# Optimal-transport bound on finite-time dissipation

## Premises

A particle with position $x\in\mathbb R^d$ is driven from a probability density $p_0(x)$ to a density $p_1(x)$ in a time $t_f$. Vectors are columns, $\mathsf T$ denotes the transpose, $I$ is the unit matrix, and a dot over a symbol is a time derivative. The derivation rests on four premises.

1. **Dynamics.** The motion obeys the overdamped Langevin equation
$$\gamma\dot x=F(x,t)+\sqrt{2\gamma k_BT}\,\xi(t),\tag{1}$$
where $\xi$ is Gaussian white noise with zero mean and $\langle\xi_i(t)\xi_j(t')\rangle=\delta_{ij}\delta(t-t')$. The friction coefficient $\gamma$ and the bath temperature $T$ are scalars, independent of position and time.

2. **Protocol.** The force is $F=-\nabla U+f$, with a potential $U(x,t)$ and a nonconservative part $f(x,t)$. A protocol is a choice of $U$ and $f$. They are smooth in $x$ and may jump at finitely many instants, including $t=0$ and $t=t_f$.

3. **Regularity.** The density $p(x,t)$ is smooth in $x$, continuous in $t$ and positive, and it has finite second moments. It decays fast enough for the integrals below to converge and for surface terms to vanish. The velocity field $v$ of Eq. (2) generates a smooth invertible flow.

4. **Heat and entropy.** The heat released to the bath along a trajectory is the Stratonovich integral of $F\circ dx$, and $Q$ is its mean. The bath gains the entropy $Q/T$. The entropy of the particle is $S=-k_B\int p\ln p\,dx$, and the total entropy production is $\Delta S_{\rm tot}=\Delta S+Q/T$.

The Fokker–Planck equation belonging to Eq. (1) is a continuity equation,
$$\partial_tp=-\nabla\cdot(pv),\qquad v=\frac{F-k_BT\,\nabla\ln p}{\gamma},\tag{2}$$
which defines the local mean velocity $v(x,t)$.

## Entropy production in terms of the velocity field

With the diffusion coefficient $k_BT/\gamma$, the conversion from the Stratonovich to the Itô product reads $F\circ dx=F\cdot dx+(k_BT/\gamma)(\nabla\cdot F)\,dt$. The noise in the Itô product has zero mean. Averaging and integrating the divergence by parts gives
$$\dot Q=\frac1\gamma\int p\left(|F|^2+k_BT\,\nabla\cdot F\right)dx=\int p\,F\cdot v\,dx.\tag{3}$$

Since $\int\partial_tp\,dx=0$, the entropy of the particle changes at the rate $-k_B\int(\partial_tp)\ln p\,dx$. Inserting Eq. (2) and integrating by parts gives
$$\dot S=-k_B\int p\,v\cdot\nabla\ln p\,dx.\tag{4}$$

In the sum $T\dot S+\dot Q$, the factor multiplying $pv$ is $F-k_BT\nabla\ln p=\gamma v$. Therefore
$$T\Delta S_{\rm tot}=\gamma\int_0^{t_f}dt\int p\,|v|^2\,dx.\tag{5}$$
We call $T\Delta S_{\rm tot}$ the dissipation.

The mean work $\mathcal W$ done on the particle accumulates at the rate $\int p\,(\partial_tU+f\cdot v)\,dx$. By Eq. (2), the mean energy $E=\int pU\,dx$ changes at the rate $\int p\,(\partial_tU+v\cdot\nabla U)\,dx$. Comparison with Eq. (3) yields the first law, $\Delta E=\mathcal W-Q$. With the free energy $\mathcal F=E-TS$ it becomes
$$\mathcal W=\Delta\mathcal F+T\Delta S_{\rm tot}.\tag{6}$$
For an equilibrium density $p=e^{-U/k_BT}/Z$, the definition of $\mathcal F$ gives $-k_BT\ln Z$.

At a jump $\delta U$ of the potential the density is unchanged. The work $\int p\,\delta U\,dx$ then equals the change of $\mathcal F$, and the jump contributes nothing to the dissipation.

## The lower bound

A coupling of $p_0$ and $p_1$ is a joint probability distribution $\Pi$ of two points $x$ and $y$ whose marginals are $p_0(x)$ and $p_1(y)$. The quadratic Wasserstein distance $W_2$ is defined by the infimum of the mean squared separation over all couplings:
$$W_2^2(p_0,p_1)=\inf_\Pi\int|y-x|^2\,d\Pi(x,y).\tag{7}$$
It is a length fixed by the two densities. Three steps connect it with Eq. (5).

**Step 1: follow the flow.** Define the flow lines $X_t(x)$ by $\dot X_t=v(X_t,t)$ and $X_0(x)=x$. By Liouville's formula, the Jacobian determinant $\mathcal J_t=\det(\partial X_t/\partial x)$ obeys $\dot{\mathcal J}_t=(\nabla\cdot v)\,\mathcal J_t$. By Eq. (2), the density along a flow line obeys $dp/dt=-(\nabla\cdot v)\,p$. The product of the two is therefore constant:
$$p(X_t(x),t)\,\mathcal J_t(x)=p_0(x).\tag{8}$$
Points drawn from $p_0$ and carried along the flow thus have the density $p$ at each time. Changing the integration variable in Eq. (5) to the starting point gives
$$T\Delta S_{\rm tot}=\gamma\int dx\,p_0(x)\int_0^{t_f}|\dot X_t(x)|^2\,dt.\tag{9}$$

**Step 2: compare each flow line with uniform motion.** Let $u(x)=X_{t_f}(x)-x$ be the net displacement, and write $\dot X_t=u/t_f+(\dot X_t-u/t_f)$. The bracket has zero time integral, so the cross term drops out of the integrated square:
$$\int_0^{t_f}|\dot X_t|^2dt=\frac{|u|^2}{t_f}+\int_0^{t_f}\left|\dot X_t-\frac{u}{t_f}\right|^2dt.\tag{10}$$

**Step 3: compare the pairing of end points with the best pairing.** By Eq. (8) at $t=t_f$, the pair $(x,X_{t_f}(x))$ with $x$ drawn from $p_0$ is a coupling of $p_0$ and $p_1$. The definition (7) then implies
$$L^2\equiv\int p_0\,|u|^2\,dx\;\ge\;W_2^2.\tag{11}$$

Inserting Eq. (10) into Eq. (9), and adding and subtracting $\gamma W_2^2/t_f$, splits the dissipation into three parts:
$$T\Delta S_{\rm tot}=\frac{\gamma W_2^2}{t_f}+\mathcal E_{\rm pair}+\mathcal E_{\rm path},\tag{12}$$
$$\mathcal E_{\rm pair}=\frac{\gamma\,(L^2-W_2^2)}{t_f},\qquad \mathcal E_{\rm path}=\gamma\int dx\,p_0\int_0^{t_f}\left|\dot X_t-\frac{u}{t_f}\right|^2dt.$$
The first excess is nonnegative by Eq. (11), and the second is an integral of a square. Every protocol that satisfies premises 1–4 therefore obeys
$$\boxed{\;T\Delta S_{\rm tot}\ge\frac{\gamma\,W_2^2(p_0,p_1)}{t_f}\;}\tag{13}$$
and, by Eq. (6), $\mathcal W\ge\Delta\mathcal F+\gamma W_2^2/t_f$.

Equality requires both excesses to vanish. The flow must pair starting and end points so as to minimize Eq. (7), and each flow line must be a straight segment traversed at constant speed.

## A protocol that attains the bound

Brenier's theorem states that, for two probability densities with finite second moments, the infimum in Eq. (7) is attained by a map $y=\nabla\phi(x)$ with $\phi$ convex. For this section we assume in addition that $\nabla\phi$ is a smooth invertible map, that the Hessian of $\phi$ is positive definite, and that the density constructed below satisfies premise 3.

Put $\chi=\phi-|x|^2/2$ and $\tau=t/t_f$, and move each point uniformly toward its partner:
$$X_t(x)=x+\tau\,u(x),\qquad u=\nabla\chi.\tag{14}$$
For $\tau<1$ this map is the gradient of the strongly convex function $(1-\tau)|x|^2/2+\tau\phi$, so it is invertible. Define $p$ by Eq. (8) and the velocity by $v(X_t(x),t)=u(x)/t_f$. This pair satisfies the continuity equation, leads from $p_0$ to $p_1$, and makes both excesses in Eq. (12) vanish.

To find a force that produces this velocity, define a function $\psi$ by
$$\psi(X_t(x),t)=\frac1{t_f}\left[\chi(x)+\frac\tau2\,|u(x)|^2\right].$$
Let $H$ be the Hessian of $\chi$, which is symmetric. Differentiating both sides with respect to $x$ gives $(I+\tau H)\nabla\psi=(I+\tau H)\,u/t_f$, with $\nabla\psi$ evaluated at $X_t(x)$. The matrix $I+\tau H$ is a convex combination of $I$ and the Hessian of $\phi$, so it is positive definite and can be cancelled. Hence $v=\nabla\psi$. Solving Eq. (2) for the force shows that it derives from the potential
$$U(x,t)=-k_BT\ln p(x,t)-\gamma\,\psi(x,t),\qquad 0<t<t_f.\tag{15}$$
The first term balances diffusion, and the second drives the flow.

Prescribed initial and final potentials are joined to Eq. (15) by jumps, which add no dissipation. The bound (13) is thus a minimum, and it is reached with $f=0$. In terms of Eq. (5), the minimum of $t_f\int dt\int p\,|v|^2dx$ over solutions of the continuity equation with the given end points equals $W_2^2$. This is the Benamou–Brenier formula.

## Gaussian densities

Let $p_0$ and $p_1$ be Gaussian, with means $m_0,m_1$ and positive definite covariance matrices $C_0,C_1$. Write $\tilde x=x-m_0$ and $\tilde y=y-m_1$. For any coupling,
$$\langle|y-x|^2\rangle=|m_1-m_0|^2+\operatorname{tr}C_0+\operatorname{tr}C_1-2\langle\tilde x\cdot\tilde y\rangle,$$
so the task is to maximize $\langle\tilde x\cdot\tilde y\rangle$. With positive definite square roots, define
$$N=C_0^{1/2}C_1C_0^{1/2},\qquad A=C_0^{-1/2}N^{1/2}C_0^{-1/2}.\tag{16}$$
The matrix $A$ is symmetric and positive definite. Multiplying out gives $AC_0A=C_1$ and $\operatorname{tr}(AC_0)=\operatorname{tr}N^{1/2}$.

Averaging the inequality $|A^{1/2}\tilde x-A^{-1/2}\tilde y|^2\ge0$ and using $A^{-1}C_1=C_0A$ gives
$$2\langle\tilde x\cdot\tilde y\rangle\le\operatorname{tr}(AC_0)+\operatorname{tr}(A^{-1}C_1)=2\operatorname{tr}N^{1/2}.$$
Equality holds for $\tilde y=A\tilde x$. This map is a coupling, because it turns $p_0$ into a Gaussian with mean $m_1$ and covariance $AC_0A=C_1$. It is therefore optimal, and
$$W_2^2=|m_1-m_0|^2+\operatorname{tr}C_0+\operatorname{tr}C_1-2\operatorname{tr}N^{1/2}.\tag{17}$$
In one dimension, with standard deviations $s_0$ and $s_1$, we have $N^{1/2}=s_0s_1$ and
$$W_2^2=(m_1-m_0)^2+(s_1-s_0)^2.$$

Now take zero means and a linear force $F=-K(t)\,x$. For symmetric $K$ this is the harmonic trap $U=x^{\mathsf T}Kx/2$. A Gaussian of covariance $C$ has $\nabla\ln p=-C^{-1}x$, so Eq. (2) gives a linear velocity field $v=Gx$, whose flow keeps the density Gaussian. Equations (2) and (5) reduce to
$$K=k_BT\,C^{-1}-\gamma G,\qquad \dot C=GC+CG^{\mathsf T},\qquad T\dot S_{\rm tot}=\gamma\operatorname{tr}(GCG^{\mathsf T}).\tag{18}$$

The optimal flow (14) is $X_t=Bx$, with
$$B=(1-\tau)I+\tau A,\qquad C=BC_0B,\qquad G=\frac{(A-I)B^{-1}}{t_f}.\tag{19}$$
The symmetric matrices $A$ and $B$ commute, so $G$ and $K$ are symmetric. A harmonic trap with a time-dependent stiffness matrix therefore attains the bound.

## Turning an elliptical cloud

In two dimensions, let the particle start in equilibrium in a trap with stiffnesses $k_a<k_b$ along the first and second coordinate axes. Its density is a Gaussian cloud with principal widths $a=\sqrt{k_BT/k_a}$ and $b=\sqrt{k_BT/k_b}$. The target is equilibrium in the same trap turned counterclockwise by an angle $\theta$, with $0<\theta\le\pi/2$:
$$C_0=\begin{pmatrix}a^2&0\\0&b^2\end{pmatrix},\qquad C_1=R(\theta)\,C_0\,R(\theta)^{\mathsf T},$$
$$R(\theta)=e^{\theta J},\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$
The stiffness matrix is $k_BTC_0^{-1}$ before $t=0$ and $k_BTC_1^{-1}$ after $t_f$. The two traps have the same partition function, so $\Delta\mathcal F=0$ and the mean work equals the dissipation. We abbreviate $\sigma=a^2+b^2$ and $\delta=a^2-b^2$.

### The optimal protocol

Put $r=\operatorname{tr}N^{1/2}$. The Cayley–Hamilton theorem for the $2\times2$ matrix $N^{1/2}$ reads $rN^{1/2}=N+\sqrt{\det N}\,I$, and its trace is $r^2=\operatorname{tr}N+2\sqrt{\det N}$. Here $\sqrt{\det N}=a^2b^2$, and
$$\operatorname{tr}N=\operatorname{tr}(C_0C_1)=(a^4+b^4)\cos^2\theta+2a^2b^2\sin^2\theta.$$
Equations (16) and (17) then give
$$r=\sqrt{\sigma^2-\delta^2\sin^2\theta},\qquad W_2^2=2(\sigma-r),\qquad A=\frac{C_1+\operatorname{diag}(b^2,a^2)}{r}.\tag{20}$$
The least work is
$$\mathcal W_{\min}=\frac{2\gamma\,(\sigma-r)}{t_f}.\tag{21}$$

For a quarter turn, $r=2ab$ and $A=\operatorname{diag}(b/a,\,a/b)$. The optimal trap then keeps its axes fixed, compressing the cloud along one and letting it expand along the other. At $t=t_f/2$ the cloud is circular.

Equation (21) can also be obtained directly from the definition of work. The initial jump changes $K$ by $-\gamma G(0)$, and the final jump changes it by $+\gamma G(t_f)$. They cost
$$-\frac{\gamma}{2t_f}\operatorname{tr}[(A-I)C_0]=\frac{\gamma}{2t_f}\operatorname{tr}[(I-A^{-1})C_1]=\frac{\gamma\,(\sigma-r)}{2t_f}$$
each, which is a quarter of $\mathcal W_{\min}$. Between the jumps, Eq. (19) gives $\dot G=-G^2$, so the power is
$$\frac12\operatorname{tr}(\dot KC)=-\frac{k_BT}{2}\frac{d}{dt}\ln\det C+\frac\gamma2\operatorname{tr}(GCG).$$
The first term integrates to zero because $\det C_1=\det C_0$. The second has the constant value $\gamma W_2^2/(2t_f^2)$ and supplies the remaining half of $\mathcal W_{\min}$.

A sufficient condition for the optimal trap to be confining follows from the eigenvalues of $A$. Since $\det A=1$ and $\operatorname{tr}A=2\sigma/r$, they are $\lambda_\pm=(\sigma\pm\delta\sin\theta)/r$. By Eq. (19), no eigenvalue of $G$ exceeds $(\lambda_+-1)/t_f$. Along any direction, $x$ and $Ax$ each have a standard deviation of at most $a$. By the triangle inequality the same holds for $X_t=(1-\tau)x+\tau Ax$, so no eigenvalue of $k_BTC^{-1}$ lies below $k_a$. Hence $K$ is positive definite throughout the protocol if
$$t_f>t_c\equiv\frac{\gamma\,(\lambda_+-1)}{k_a}.\tag{22}$$

### A rigidly rotating trap

A second protocol turns the cloud at the constant rate $\omega=\theta/t_f$ without changing its shape, so that $C=R(\omega t)\,C_0\,R(\omega t)^{\mathsf T}$. Let a prime denote a matrix in the co-rotating frame, as in $G=RG'R^{\mathsf T}$. For a trap, $G'$ is symmetric, and the second of Eqs. (18) becomes
$$G'C_0+C_0G'=\omega\,(JC_0-C_0J)=\omega\delta\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$
Solving entry by entry gives
$$G'=\begin{pmatrix}0&g\\g&0\end{pmatrix},\qquad K'=\begin{pmatrix}k_a&-\gamma g\\-\gamma g&k_b\end{pmatrix},\qquad g=\frac{\omega\delta}{\sigma}.\tag{23}$$
The matrix $K'$ is constant, so between the two jumps this is a rigid elliptical trap rotating at the rate $\omega$. It is confining if $\gamma g<\sqrt{k_ak_b}$. Diagonalizing $K'$ shows that its soft axis leads the long axis of the cloud by an angle $\alpha$, with
$$\tan2\alpha=\frac{2\gamma g}{k_b-k_a}=\frac{2\gamma\omega}{k_a+k_b}.\tag{24}$$

The dissipation rate is $\gamma\operatorname{tr}(G'C_0G')=\gamma g^2\sigma$. Integrating over time and using $\sigma^2-r^2=\delta^2\sin^2\theta$ gives
$$\mathcal W_{\rm rot}=\frac{\gamma\,\theta^2\delta^2}{\sigma\,t_f},\qquad \frac{\mathcal W_{\rm rot}}{\mathcal W_{\min}}=\frac{\theta^2}{\sin^2\theta}\,\frac{\sigma+r}{2\sigma}.\tag{25}$$
The ratio is independent of $t_f$ and tends to 1 as $\theta\to0$.

To divide the excess work according to Eq. (12), write the flow as $X_t=R(\omega t)\,\eta$. Then $\dot\eta=(G'-\omega J)\,\eta$, where
$$G'-\omega J=\frac{2\omega}{\sigma}\begin{pmatrix}0&a^2\\-b^2&0\end{pmatrix}.$$
The square of this matrix is $-(2ab\omega/\sigma)^2I$. Summing the exponential series gives $X_{t_f}=Mx$, with
$$M=R(\theta)\begin{pmatrix}\cos\beta&(a/b)\sin\beta\\-(b/a)\sin\beta&\cos\beta\end{pmatrix},\qquad\beta=\frac{2ab\,\theta}{\sigma}.$$
Since $MC_0M^{\mathsf T}=C_1$, the mean squared displacement is
$$L^2=2\sigma-2\operatorname{tr}(MC_0)=2\left(\sigma-\sigma\cos\theta\cos\beta-2ab\sin\theta\sin\beta\right).\tag{26}$$
This determines $\mathcal E_{\rm pair}$, and the remainder is $\mathcal E_{\rm path}=\mathcal W_{\rm rot}-\gamma L^2/t_f$.

### A circulating force

A third protocol produces the same rotating covariance by keeping the trap $k_BTC^{-1}$ aligned with the cloud and adding the nonconservative force $f=\gamma\omega Jx$. Equation (2) gives $G=\omega J$, so the flow lines are circular arcs. The last of Eqs. (18) gives
$$\mathcal W_{\rm circ}=\frac{\gamma\,\theta^2\sigma}{t_f}.\tag{27}$$
This exceeds $\mathcal W_{\rm rot}$ by the factor $\sigma^2/\delta^2$, although the two protocols have the same density at each instant.

## Numerical illustration

Take a model particle with an assumed friction coefficient of 10⁻⁸ kg/s, in a trap with assumed stiffnesses $k_a$ = 10⁻⁶ N/m and $k_b$ = 4 × 10⁻⁶ N/m. The temperature is 300 K, and the cloud is to be turned by $\theta=\pi/3$ in 10 ms.

The principal widths are $a$ = 64.4 nm and $b$ = 32.2 nm. Equation (20) gives the distance $W_2$ = 38.8 nm, so no protocol can complete the turn in this time with a mean work below 1.51 × 10⁻²¹ J. The three protocols compare as follows.

| Protocol | Equation | Mean work in units of $k_BT$ | Ratio to the bound |
|---|---|---|---|
| Optimal transport | (21) | 0.364 | 1 |
| Rigidly rotating trap | (25) | 0.493 | 1.36 |
| Circulating force | (27) | 1.37 | 3.77 |

The rigid trap rotates at 105 rad/s and leads the cloud by 0.198 rad. It is confining, since $\gamma g/\sqrt{k_ak_b}$ = 0.314. Its flow has the root-mean-square displacement $L$ = 39.5 nm. Its excess over the bound consists of $\mathcal E_{\rm pair}$ = 0.0124 $k_BT$ and $\mathcal E_{\rm path}$ = 0.117 $k_BT$. The larger part thus comes from the departure of the flow lines from straight, uniform motion.

The optimal map stretches one direction by $\lambda_+$ = 1.78 and compresses the perpendicular direction by the same factor. Equation (22) gives $t_c$ = 7.79 ms, which is less than $t_f$, so the optimal trap is confining as well. Each of its two jumps costs 0.0910 $k_BT$. By Eq. (19), the principal widths at $t_f/2$ are 56.9 nm and 39.5 nm, so the aspect ratio falls from 2 to 1.44 before it returns to its initial value. By passing through these rounder shapes, the optimal protocol reaches the same final state in the same time with 26.2 percent less work than the rigidly rotating trap.

The mean work of the three protocols is plotted against the turning angle $\theta$, with the same friction coefficient and stiffnesses and $t_f$ = 10 ms. The rigid trap is nearly optimal at small angles but needs 2.22 times the least work at a quarter turn, and the circulating force costs 2.78 times as much as the rigid trap at every angle. The curve $\gamma L^2/t_f$ from Eq. (26) divides the gap between the bound and the rigid trap into the small part $\mathcal E_{\rm pair}$ below it and the larger part $\mathcal E_{\rm path}$ above it.

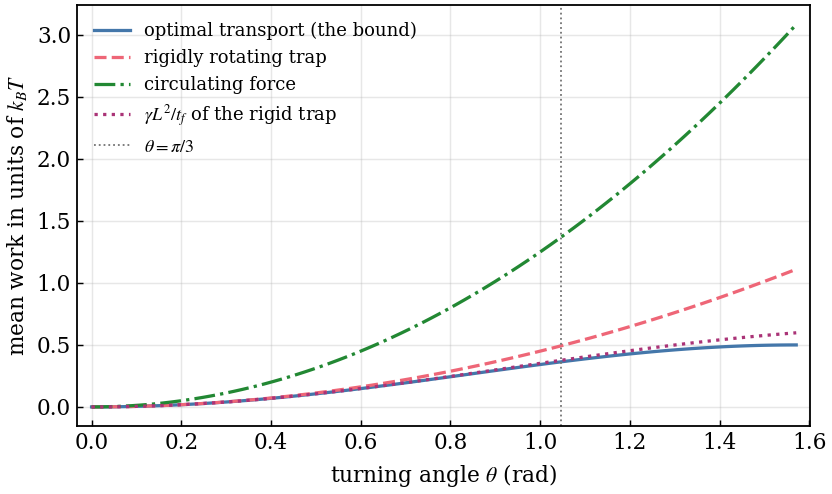

